# Linearity from repeated flux doubling

Two light beams can test the linearity of a pixel without a calibrated reference detector. Each beam is read alone, then both are read together. This page treats an InGaAs array at 1300 nm with two fibre-coupled beams, as a model with assumed parameters. It includes a worked attempt that fails because the beams interfere.

## Quantities and conventions

- $N$ is the number of photons that reach one pixel during the integration time $T$, here 1 ms.
- $S(N)$ is the pixel reading after subtraction of the mean dark reading at the same $T$. It depends on $N$ alone, is zero at $N=0$ and rises strictly with $N$.
- $\rho(N)=S(N)/N$ is the responsivity.
- $S(A)$, $S(B)$ and $S(A{+}B)$ are the readings with beam A, beam B and both beams open. The test ratio is

$$R=\frac{S(A{+}B)}{S(A)+S(B)} .$$

The chain has $k=6$ steps, numbered $j=0,\dots,5$. At step $j$:

1. Beam A is set to a level $N_j$.
2. Beam B is adjusted until $S(B)=S(A)$, so it also delivers $N_j$.
3. The three readings are taken and give $R_j$.
4. For the next step, beam A alone is raised until its reading equals the last $S(A{+}B)$.

The model pixel has the response

$$S(N)=\frac{G\,N}{1+N/N_c},\qquad \rho(N)=\frac{G}{1+N/N_c},$$

with a constant gain $G$, which cancels in $R$, and an assumed compression level $N_c$ of 10⁷ photons. The chain starts at $N_0$ = 10⁴ photons. Since the response of the model is known, the outcome of the method can be checked against it.

## Wrong attempt: both beams from one laser

**This section is wrong. Its conclusion must not be used.**

One laser feeds a fibre splitter. The two output fibres serve as beams A and B, and both illuminate the same pixels.

**(W1)** The photon numbers of the two beams add:

$$N_{A+B}=N_A+N_B=2N_j .$$

**(W2)** The ratio therefore compares the responsivity at two levels:

$$R_j=\frac{S(2N_j)}{2S(N_j)}=\frac{\rho(2N_j)}{\rho(N_j)} .$$

**(W3)** Matching the readings between steps gives $N_{j+1}=2N_j$, so the product of the ratios is

$$\prod_{j=0}^{5}R_j=\frac{\rho(2^6N_0)}{\rho(N_0)} .$$

**(W4)** The ratios are as follows. They are computed from the model pixel and the field overlap specified under "The faulty line".

| Step $j$ | $R_j$ |
|---|---|
| 0 | 1.0329 |
| 1 | 1.0317 |
| 2 | 1.0293 |
| 3 | 1.0244 |
| 4 | 1.0145 |
| 5 | 0.9953 |

Their product is 1.1346. The attempt concludes that the responsivity *rises* by 13.5 % between $N_0$ and $2^6N_0$.

## The symptom

Two checks expose the fault without a reference detector.

**Move the phase.** Lengthen the optical path of beam B by half a wavelength, 650 nm, without changing its power. The readings $S(A)$ and $S(B)$ stay as they were. If photon numbers added, $N_{A+B}$ would stay as well, and so would $S(A{+}B)$. In the model, however, $R_0$ moves from 1.0329 to 0.9651. A property of the pixel response cannot cause this change, because neither single-beam photon number has changed.

**Lower the flux.** Suppose that $S$ has a finite, non-zero slope $S'(0)$. For additive equal beams,

$$\lim_{N\to0}\frac{S(2N)}{2S(N)}=\frac{2S'(0)}{2S'(0)}=1 .$$

With the starting level lowered by a factor of 100, the one-laser arrangement gives $R_0$ = 1.03398. Additive beams on the same pixel would give 0.99999. The excess of the first value over 1 therefore does not come from the pixel's nonlinearity.

## The faulty line

The faulty line is **(W1)**. Fields add, and the photon number follows from the square of their sum. Let $N$ be proportional to the integral of $|\mathbf E|^2$ over the pixel area and the integration time. Define the normalised overlap, with the integrals taken over the same area and time, by

$$\gamma=\frac{\int \mathbf E_A^*\!\cdot\mathbf E_B}{\sqrt{\int|\mathbf E_A|^2\,\int|\mathbf E_B|^2}}=V e^{i\varphi},\qquad 0\le V\le1 .$$

The upper bound on $V$ is the Cauchy–Schwarz inequality. Expanding $|\mathbf E_A+\mathbf E_B|^2$ gives

$$N_{A+B}=N_A+N_B+2\sqrt{N_AN_B}\,V\cos\varphi .$$

For equal beams this becomes

$$N_{A+B}=2qN_j,\qquad q=1+V\cos\varphi .$$

The half-wavelength extension reverses the sign of $\mathbf E_B$. It changes $q$ from $1+V\cos\varphi$ to $1-V\cos\varphi$, which is the first symptom.

The table of the wrong attempt uses an assumed overlap $V$ = 0.2 and an assumed phase $\varphi$ = 1.4 rad, both kept through the chain. They give $q$ = 1.0340.

The fault also enters the link between steps. Beam A is matched to a reading that belongs to $2qN_j$ photons, so $N_{j+1}=2qN_j$. After $k$ steps the level is $(2q)^kN_0$. The chain thus spans a factor of 78.2 in photon number, where the attempt assumed $2^6$.

## The mended derivation

**Make the photon numbers additive.** Feed the two fibres from two independent lasers. Take each laser as monochromatic during $T$, with a frequency difference $\delta>0$ between them. If $V_0$ and $\varphi_0$ are the modulus and phase of the overlap at the start of the integration, the interference term is weighted by the time average

$$\frac{V_0}{T}\int_0^T\cos(2\pi\delta t+\varphi_0)\,dt
=V_0\,\frac{\sin(\pi\delta T)}{\pi\delta T}\,\cos(\pi\delta T+\varphi_0).$$

Since $V_0\le1$, its magnitude is at most $1/(\pi\delta T)$. For an assumed $\delta$ of 1 GHz this bound is 3.2 × 10⁻⁷. Setting the term to zero gives

$$N_{A+B}=N_A+N_B .$$

**One doubling.** With equal beams,

$$R_j=\frac{S(2N_j)}{2S(N_j)}
=\frac{2N_j\,\rho(2N_j)}{2N_j\,\rho(N_j)}
=\frac{\rho(2N_j)}{\rho(N_j)} .$$

**The link.** Because $S$ rises strictly, equal readings mean equal photon numbers. Matching beam A to the previous $S(A{+}B)$ therefore gives $N_{j+1}=2N_j$.

**The chain.** Each numerator cancels the next denominator:

$$\boxed{P_k=\prod_{j=0}^{k-1}R_j=\frac{\rho(2^kN_0)}{\rho(N_0)}}$$

The relative change of responsivity over the range $2^k$ is $P_k-1$. The absolute value of $N_0$ is not needed, and every factor comes from the pixel's own readings.

For the model pixel,

$$P_k=\frac{1+N_0/N_c}{1+2^kN_0/N_c} .$$

At $k=6$ this is 0.9408, a change of −5.92 %. The responsivity falls, whereas the wrong attempt reported a rise.

**What the chain tests.** If every $R_j=1$, the responsivity is the same at the $k+1$ levels $N_0,2N_0,\dots,2^kN_0$. The levels in between remain untested. A responsivity proportional to $1+\epsilon\sin[2\pi\log_2(N/N_0)]$, with $\epsilon$ small enough that $S$ still rises, returns $R_j=1$ at every doubling although it is not constant. A second chain from a different $N_0$ tests other levels.

## Random error of the product

Let the levels be matched exactly. Let the three readings of each step be taken afresh, with independent errors of the same relative standard deviation $u_S$ at every level. Write $\epsilon_A$, $\epsilon_B$ and $\epsilon_{AB}$ for the relative errors of the readings. For $S(A)=S(B)$, to first order,

$$\frac{\delta R}{R}=\epsilon_{AB}-\tfrac12(\epsilon_A+\epsilon_B),
\qquad
u_R^2=u_S^2\left(1+\tfrac14+\tfrac14\right)=\tfrac32u_S^2 .$$

The relative errors of independent factors add in quadrature, so

$$\frac{u(P_k)}{P_k}=\sqrt{k}\,u_R=\sqrt{\tfrac{3k}{2}}\;u_S .$$

With an assumed $u_S$ of 0.1 %, six doublings give 0.30 %.

## Size of the coherence error

For the one-laser chain, $R_j=S(N_{j+1})/[2S(N_j)]$ with $N_{j+1}=2qN_j$. The product again telescopes:

$$P_k^{\text{coh}}=\frac{S\big((2q)^kN_0\big)}{2^kS(N_0)}
=q^k\,\frac{\rho\big((2q)^kN_0\big)}{\rho(N_0)} .$$

Division by the mended result gives the error factor. For the model pixel it is

$$\frac{P_k^{\text{coh}}}{P_k}=q^k\,\frac{1+2^kN_0/N_c}{1+(2q)^kN_0/N_c} .$$

| Doublings $k$ | Additive beams, $P_k$ | One laser, $P_k^{\text{coh}}$ | Relative random error in % |
|---|---|---|---|
| 1 | 0.9990 | 1.0329 | 0.12 |
| 2 | 0.9970 | 1.0657 | 0.17 |
| 4 | 0.9852 | 1.1237 | 0.24 |
| 6 | 0.9408 | 1.1346 | 0.30 |

At six doublings the one-laser product is too high by 20.6 %. This is 69 times the relative random error.

The two errors accumulate differently. For a linear pixel the error factor is $q^k$. Its logarithm, $k\ln q$, grows in proportion to $k$ when the phase is fixed, while the random error grows as $\sqrt k$. Averaging repeated readings at the same phase leaves $q$ unchanged.

The phase sets the sign of the error. For a linear pixel with the same $V$, the six-step product can lie anywhere from 0.262 at $\varphi=\pi$ to 2.99 at $\varphi=0$, although the correct product is 1.

Step (W1) adds the photon numbers of the two beams, which for one laser with $V>0$ is correct in this phase range only at $\varphi=\pi/2$. The six-step product of the model pixel is plotted against the phase, which is kept through the chain, with $V$ = 0.2, $N_0$ = 10⁴ photons and $N_c$ = 10⁷ photons held fixed. The one-laser product falls steadily with the phase and crosses the constant additive-beam result at $\varphi=\pi/2$, so the same pixel can seem to gain or lose responsivity.

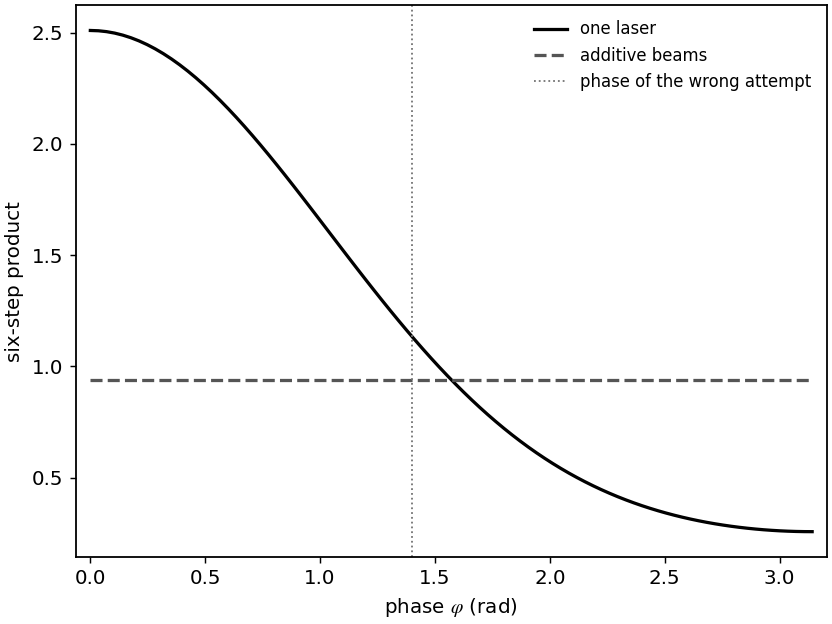

This also sets a tolerance on the overlap. For a linear pixel, the coherence error stays within the six-step random error at every phase if $(1+V)^6-1\le u(P_6)/P_6$, which requires $V$ of at most 5.0 × 10⁻⁴. The bound found above for two independent lasers lies below this tolerance.